\section*{Spin structure of the $GW$ self-energy}

\subsection*{1. Premises and conventions}

Units with $\hbar=1$ in Sections 1--4. $1=(\mathbf r_1,t_1)$; $1^+$ has $t_1$ raised by a positive infinitesimal; $a,b,c,d$ are spin indices; repeated spin indices are summed only where a sum is written. Zero temperature.

\begin{itemize}
\item The one-body part $h_{ab}$ may contain an exchange field or spin-orbit coupling.
\item The interaction is spin independent: $v(1,2)=v(|\mathbf r_1-\mathbf r_2|)\,\delta(t_1-t_2)$.
\item A scalar source $\varphi(1)$ couples to the density and is set to zero at the end.
\end{itemize}

The time-ordered Green's function and the density are
\begin{equation}
G_{ab}(1,2)=-i\langle T\psi_a(1)\psi_b^\dagger(2)\rangle,\qquad
n(1)=-i\sum_a G_{aa}(1,1^+).
\label{eq:G}
\end{equation}
With the source on, averages mean $\langle T[S\cdots]\rangle/\langle TS\rangle$, where $S=T\exp(-i\int\! d3\,\varphi(3)\hat n(3))$.

\subsection*{2. From the equation of motion to $GW$}

The Heisenberg equation for $\psi_a$ gives
\begin{equation}
\sum_c\left[(i\partial_{t_1}-\varphi(1))\delta_{ac}-h_{ac}(1)\right]G_{cb}(1,2)
=\delta_{ab}\delta(1,2)-i\int\! d3\,v(1^+,3)\langle T\hat n(3)\psi_a(1)\psi_b^\dagger(2)\rangle .
\label{eq:eom}
\end{equation}
Differentiating numerator and denominator of $G$ with respect to the source,
\begin{equation}
-i\langle T\hat n(3)\psi_a(1)\psi_b^\dagger(2)\rangle
=n(3)G_{ab}(1,2)+i\frac{\delta G_{ab}(1,2)}{\delta\varphi(3)} .
\label{eq:source}
\end{equation}
The first term is the Hartree term. Put it into $V(1)=\varphi(1)+\int d3\,v(1,3)n(3)$. The second term defines $\Sigma G$, so that $G^{-1}=i\partial_t-h-V-\Sigma$. From $GG^{-1}=1$ follows $\delta G=-G\,(\delta G^{-1})\,G$. Hence
\begin{equation}
\Sigma_{ab}(1,2)=-i\sum_c\int\! d3\,d4\,v(1^+,3)\,G_{ac}(1,4)\frac{\delta G^{-1}_{cb}(4,2)}{\delta\varphi(3)} .
\end{equation}
Define
\begin{equation}
W(1,2)=\int\! d3\,v(1,3)\frac{\delta V(2)}{\delta\varphi(3)},\qquad
\Gamma_{ab}(1,2;3)=-\frac{\delta G^{-1}_{ab}(1,2)}{\delta V(3)} .
\end{equation}
The chain rule through $V$ gives
\begin{align}
\Sigma_{ab}(1,2)&=i\sum_c\int\! d4\,d5\,G_{ac}(1,4)\,W(1^+,5)\,\Gamma_{cb}(4,2;5),\label{eq:full}\\
\Gamma_{ab}(1,2;3)&=\delta_{ab}\,\delta(1,2)\,\delta(1,3)+\frac{\delta\Sigma_{ab}(1,2)}{\delta V(3)} .\label{eq:gamma}
\end{align}
The unit spin matrix in \eqref{eq:gamma} comes from $V$ being a scalar, which in turn comes from $v$ being spin independent.

For the polarization $P(1,2)=\delta n(1)/\delta V(2)$, use \eqref{eq:G} and $\delta G/\delta V=G\Gamma G$:
\begin{equation}
P(1,2)=-i\sum_{abc}\int\! d3\,d4\,G_{ab}(1,3)\,\Gamma_{bc}(3,4;2)\,G_{ca}(4,1^+).
\end{equation}

\textbf{The approximation.} Drop $\delta\Sigma/\delta V$ in both places. Then
\begin{align}
P(1,2)&=-i\sum_{ab}G_{ab}(1,2)\,G_{ba}(2,1^+),\label{eq:P}\\
\Sigma_{ab}(1,2)&=i\,G_{ab}(1,2)\,W(1^+,2).\label{eq:S}
\end{align}
The definition of $V$ gives $\delta V/\delta\varphi=1+vP\,\delta V/\delta\varphi$. Since $v$ and the bubble \eqref{eq:P} are symmetric under $1\leftrightarrow2$, so is $(1-vP)^{-1}v$, and
\begin{equation}
W=v+vPW .
\label{eq:W}
\end{equation}

\subsection*{3. Consequences for spin}

\textbf{Scalars.} Write $G$ as a $2\times2$ spin matrix. Then \eqref{eq:P} is a trace, $P=-i\,\mathrm{Tr}[G(1,2)G(2,1^+)]$. A global spin rotation $G\to UGU^\dagger$ leaves $P$ unchanged, hence also $W$, and \eqref{eq:S} gives $\Sigma\to U\Sigma U^\dagger$. The spin indices of $\Sigma$ are those of $G$.

\textbf{Collinear order.} Let $G_{ab}=\delta_{ab}G_a$ along a fixed axis. Then
\begin{equation}
\Sigma_{ab}=\delta_{ab}\,i\,G_a W,\qquad P=-i\sum_a G_a(1,2)G_a(2,1^+).
\end{equation}
$\Sigma$ is spin diagonal. Both spins feel the same $W$; the difference is
\begin{equation}
\Sigma_\uparrow-\Sigma_\downarrow=i\,(G_\uparrow-G_\downarrow)\,W .
\label{eq:diff}
\end{equation}

\textbf{No magnon scattering.} A magnon is a pole of the transverse spin response and changes $S_z$ by one unit. Its emission by an $\uparrow$ or $\downarrow$ electron would place the opposite-spin $G$ on the electron line of $\Sigma_a$. That line carries $G_a$, and $P$ contains pairs of equal spin, so the process is absent. Any such term of the full $\Sigma$ comes from the discarded $\delta\Sigma/\delta V$.

\subsection*{4. Kramers degeneracy}

Further premises: $h$ is invariant under time reversal and under inversion about the origin; filled and empty levels are separated by a gap; the starting $G$ is built from a one-body Hamiltonian with the same symmetries.

For a Hermitian kernel, time-reversal invariance reads $h(\mathbf r,\mathbf r')=\sigma_y h^*(\mathbf r,\mathbf r')\sigma_y=\sigma_y h^{T}(\mathbf r',\mathbf r)\sigma_y$, with $T$ transposing spin indices. Sums and inverses keep this relation, so with $t=t_1-t_2$ the starting $G$ obeys
\begin{equation}
G(\mathbf r,\mathbf r';t)=\sigma_yG^{T}(\mathbf r',\mathbf r;t)\sigma_y .
\label{eq:recip}
\end{equation}

\textbf{Step 1: $P$ and $W$.} Insert \eqref{eq:recip} in \eqref{eq:P}, and use $\sigma_y^2=1$ and $\mathrm{Tr}[A^TB^T]=\mathrm{Tr}[AB]$:
\begin{equation}
P(\mathbf r,\mathbf r';t)=-i\,\mathrm{Tr}[G(\mathbf r',\mathbf r;t)\,G(\mathbf r,\mathbf r';-t)]=P(\mathbf r',\mathbf r;t).
\end{equation}
By \eqref{eq:W}, $W(\mathbf r,\mathbf r';t)=W(\mathbf r',\mathbf r;t)$.

\textbf{Step 2: $\Sigma$.} Multiplying \eqref{eq:recip} by this scalar shows that $\Sigma$ obeys \eqref{eq:recip} too. Inversion acts trivially on spin: $G(-\mathbf r,-\mathbf r';t)=G(\mathbf r,\mathbf r';t)$ passes to $n$, $P$, $W$ and $\Sigma$ in the same way. The Dyson equation returns a $G$ with both symmetries, so each iteration keeps them.

\textbf{Step 3: degeneracy.} Let $D(\omega)=\omega-h-V-\Sigma(\omega)$. The two symmetries together give $D(\mathbf r,\mathbf r')=\sigma_yD^T(-\mathbf r',-\mathbf r)\sigma_y$. In a crystal, take matrix elements between $N$ plane waves $\mathbf k+\mathbf g$. Substituting $\mathbf r\to-\mathbf r'$, $\mathbf r'\to-\mathbf r$ exchanges $\mathbf g$ and $\mathbf g'$ at the same $\mathbf k$:
\begin{equation}
D(\mathbf k,\omega)=Y\,D(\mathbf k,\omega)^{T}\,Y,\qquad Y=1_N\otimes\sigma_y,
\end{equation}
where $T$ now transposes the whole $2N\times2N$ matrix. As $Y^T=-Y$ and $Y^2=1$,
\begin{equation}
(DY)^T=-YD^T=-(YD^TY)Y=-DY .
\end{equation}
An antisymmetric matrix has even rank. The dimension $2N$ is even and $Y$ is invertible, so the null space of $D$ has even dimension. A quasiparticle solution $D(\mathbf k,\omega)u=0$ therefore has a second, independent one at the same $\mathbf k$ and $\omega$. Hermiticity of $\Sigma$ was not used, so the result extends to complex $\omega$ by analytic continuation.

\subsection*{5. Illustration: valence splitting at $K$ in a model MoS$_2$ monolayer}

\textbf{Model.} Take two orbitals (Pauli matrices $\tau$), spin $s=\pm1$ conserved, and $\mathbf q$ measured from $K$:
\begin{equation}
H_s=A(q_x\tau_x+q_y\tau_y)+\frac{\Delta}{2}\tau_z+\lambda s\,\frac{1-\tau_z}{2}
=\frac{\lambda s}{2}+A(q_x\tau_x+q_y\tau_y)+m_s\tau_z,\qquad m_s=\frac{\Delta-\lambda s}{2}.
\end{equation}
The valley at $-K$ is the time-reversed copy. At $q=0$ the valence levels are $-\Delta/2+\lambda s$, split by $2\lambda$. By Section 4 this splitting requires that the model lack inversion symmetry.

$H_s$ includes the Hartree potential and no exchange or correlation. $G$ is built once from $H_s$, with the lower band of each spin filled. The interaction is taken as instantaneous, diagonal in the orbitals and without transfer between valleys, with the assumed form
\begin{equation}
W(q)=\frac{e^2}{2\varepsilon_0\,q\,(1+r_0q)} .
\end{equation}

\textbf{Self-energy.} For instantaneous $W$, \eqref{eq:S} needs $iG(t,t^+)=-\rho$, where $\rho$ is the one-particle density matrix. With $E_s=\sqrt{m_s^2+A^2q^2}$ the filled band has
\begin{equation}
\rho_s(\mathbf q)=\frac12\left[1-\frac{A(q_x\tau_x+q_y\tau_y)+m_s\tau_z}{E_s}\right],\qquad
\Sigma_s(K)=-\int\!\frac{d^2q}{(2\pi)^2}\,W(q)\,\rho_s(\mathbf q).
\end{equation}
The terms in $q_x,q_y$ vanish on angular integration. $\Sigma_s(K)$ is diagonal in $\tau_z$, so it shifts the valence level ($\tau_z=-1$) by
\begin{equation}
\Sigma_s^{v}=-\frac12\int\!\frac{d^2q}{(2\pi)^2}\,W(q)\left(1+\frac{m_s}{E_s}\right).
\end{equation}
Apply one momentum cutoff to both spins. The term with 1 cancels in the difference, and the cutoff can then go to infinity:
\begin{equation}
\delta=\Sigma_+^v-\Sigma_-^v=\frac{e^2}{8\pi\varepsilon_0}\int_0^\infty\!\frac{dq}{1+r_0q}\left(\frac{m_-}{E_-}-\frac{m_+}{E_+}\right).
\label{eq:delta}
\end{equation}
For $0<\lambda<\Delta$, $m_->m_+>0$. Since $m/\sqrt{m^2+A^2q^2}$ grows with $m$, $\delta>0$: the common $W$ widens the splitting through $G$ alone. At $\lambda=0$, $\delta=0$.

\textbf{Integral.} Put $Aq=m_sx$ and $\beta_s=r_0m_s/A$; then $x=\sinh u$, $y=e^u$:
\begin{equation}
J(\beta)=\int_0^\infty\!\frac{dx}{(1+\beta x)\sqrt{1+x^2}}
=\int_1^\infty\!\frac{2\,dy}{\beta y^2+2y-\beta}
=\frac{1}{\sqrt{1+\beta^2}}\ln\frac{1+\beta+\sqrt{1+\beta^2}}{1+\beta-\sqrt{1+\beta^2}} .
\end{equation}
The last step uses partial fractions with the roots $y_\pm=(-1\pm\sqrt{1+\beta^2})/\beta$. Hence
\begin{equation}
\delta=\frac{e^2}{8\pi\varepsilon_0r_0}\left[\beta_-J(\beta_-)-\beta_+J(\beta_+)\right].
\end{equation}

\textbf{Numbers.} Set $A=a\gamma$. The layer's lattice constant is assumed equal to the compiled bulk 2H value, $a=$ 3.16 \AA\ at 300 K (listed by arXiv:1605.07067). The other parameters are assumed: $\gamma=$ 1.1 eV, $\Delta=$ 1.7 eV, $\lambda=$ 75 meV, $r_0=$ 40 \AA. Then $\beta_+=$ 9.35 and $\beta_-=$ 10.2, and
\begin{itemize}
\item splitting before the self-energy: $2\lambda=$ 150 meV;
\item self-energy contribution: $\delta=$ 14.6 meV;
\item splitting with the self-energy: $2\lambda+\delta=$ 165 meV.
\end{itemize}
These are values of the model. At $-K$ time reversal exchanges the two spins and leaves the size of the splitting unchanged.

The self-energy contribution $\delta$ is plotted against $\lambda$ for $r_0=$ 20, 40 and 80 \AA, with $a=$ 3.16 \AA, $\gamma=$ 1.1 eV and $\Delta=$ 1.7 eV held fixed. It vanishes at $\lambda=0$ and grows with $\lambda$ on every curve. A larger $r_0$, which weakens the common $W$, makes it smaller.

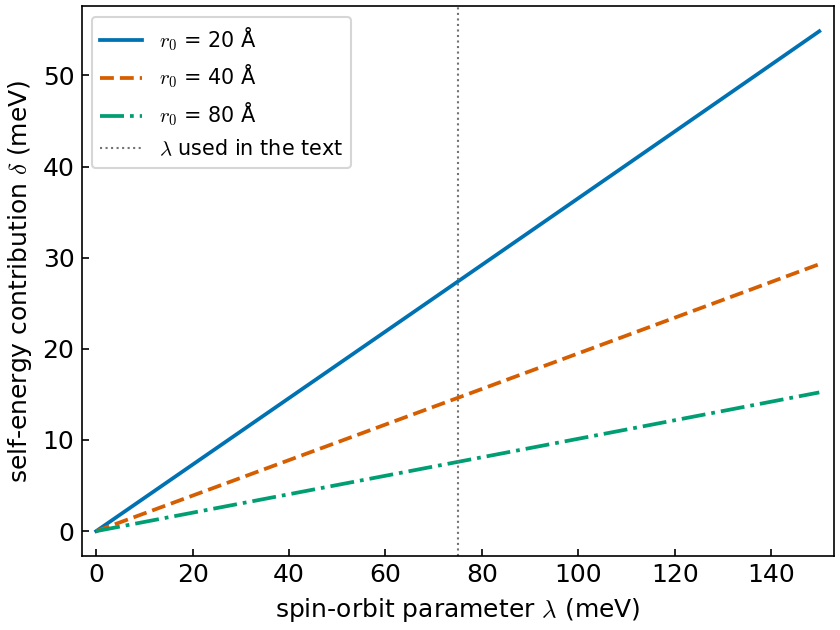

